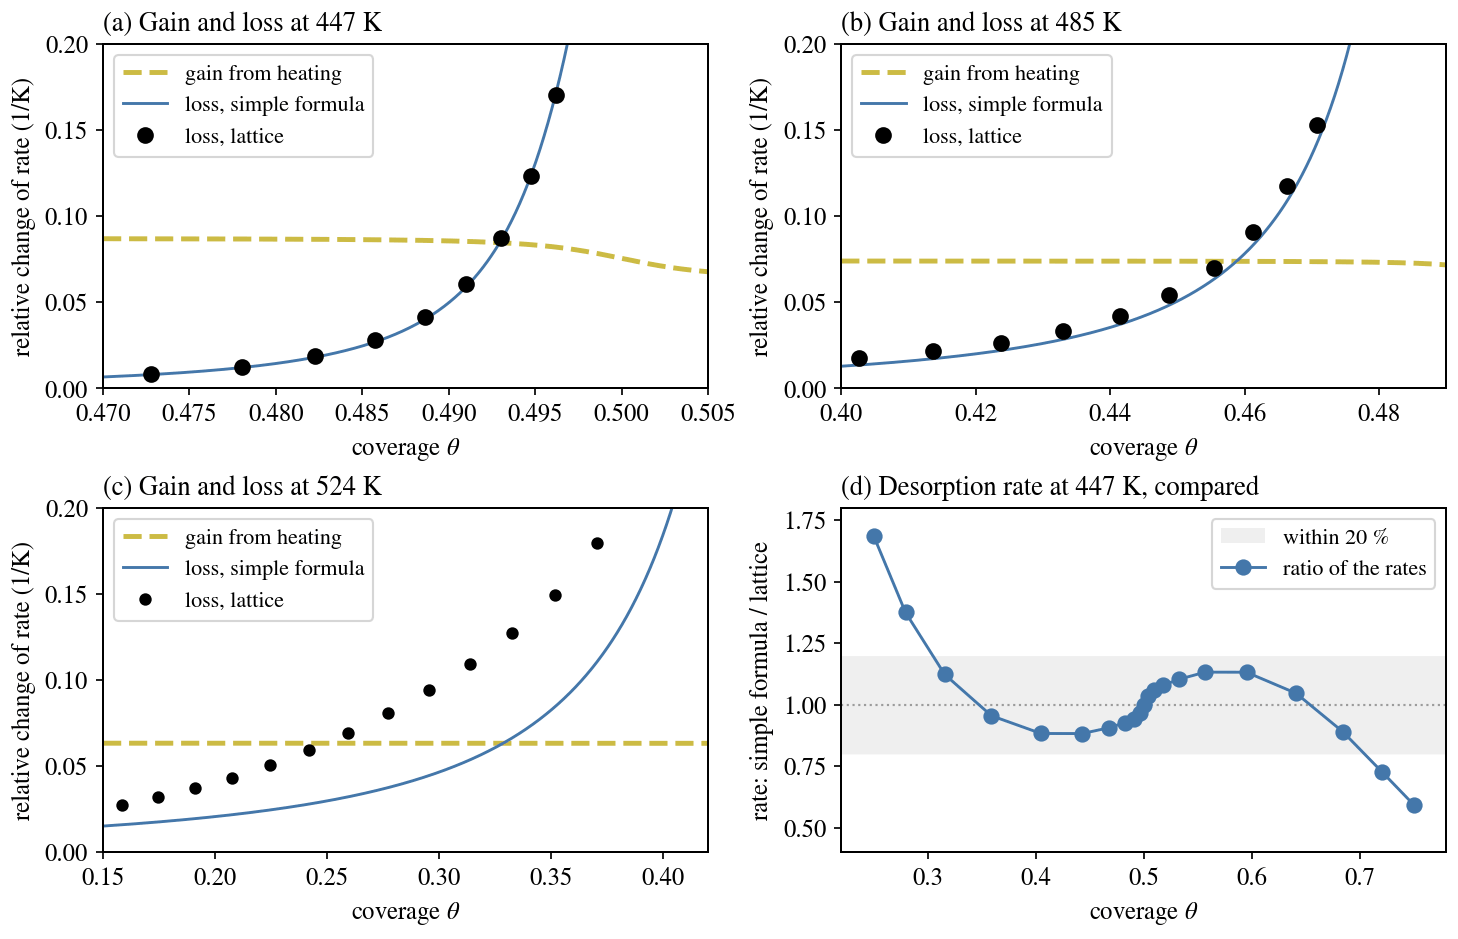

**The claim.** "Between coverages of about 0.3 and 0.7, the simple formula gives the desorption rate to within 20 %. Within that range it can therefore also tell us where a desorption spectrum turns."

**What limits it.** The first sentence holds at 447 K, as the grey band in panel (d) shows. The second fails because a turning point depends on how steeply the rate changes with coverage.

The system is a model square lattice of identical sites, with a repulsion of 0.10 eV between neighbours, heated at 5 K/s. It represents no particular adsorbate. The formula treats the half-filled layer as a checkerboard with a few independent defects; the reference is a numerical lattice calculation on a cylinder six sites around.

In panel (d), follow the ratio from coverage 0.32 to 0.36. It passes through 1, so the formula's rate is almost exact there, but it drops from about 1.12 to 0.96. Well below half coverage, the formula reduces to

$$\text{rate}\approx K\,\frac{1-\theta}{1-2\theta},$$

where $\theta$ is the coverage and $K$ the desorption rate of an isolated particle. Over this interval it rises by a factor of $2.29/1.89=1.21$. The lattice rate must then rise by $1.21\times1.12/0.96=1.41$. That is a rise of about 41 % against 21 %: the right value with half the slope.

Panel (c), at 524 K, shows the consequence. The spectrum turns where the gain from heating equals the loss from falling coverage. The blue curve puts this balance at a coverage of 0.33, but there the black points already stand at twice the height of the yellow line. Follow them down to the yellow line to find the coverage of the actual upper peak. It lies outside the range in which the claim trusted the formula at all.

The cause is that the checkerboard has gone. The formula counts defects in one nearly full sublattice and one nearly empty one. On a square lattice, even infinitely strong repulsion between neighbours maintains that distinction only above a coverage of about 0.37. At 0.33 both sublattices are equally occupied on average, so the formula's defects are no longer defined.

**Where the formula is good enough**

- **For the rate at 447 K:** coverages from about 0.31 to 0.70, to within 20 %.
- **For turning points:** close below half coverage. In panels (a) and (b), the formula's balance points, at 0.493 and 0.459, agree with the lattice to within about 0.003 in coverage. By panel (c) the agreement is lost. It fails somewhere between 0.46 and 0.33, and these three temperatures do not fix the limit more closely.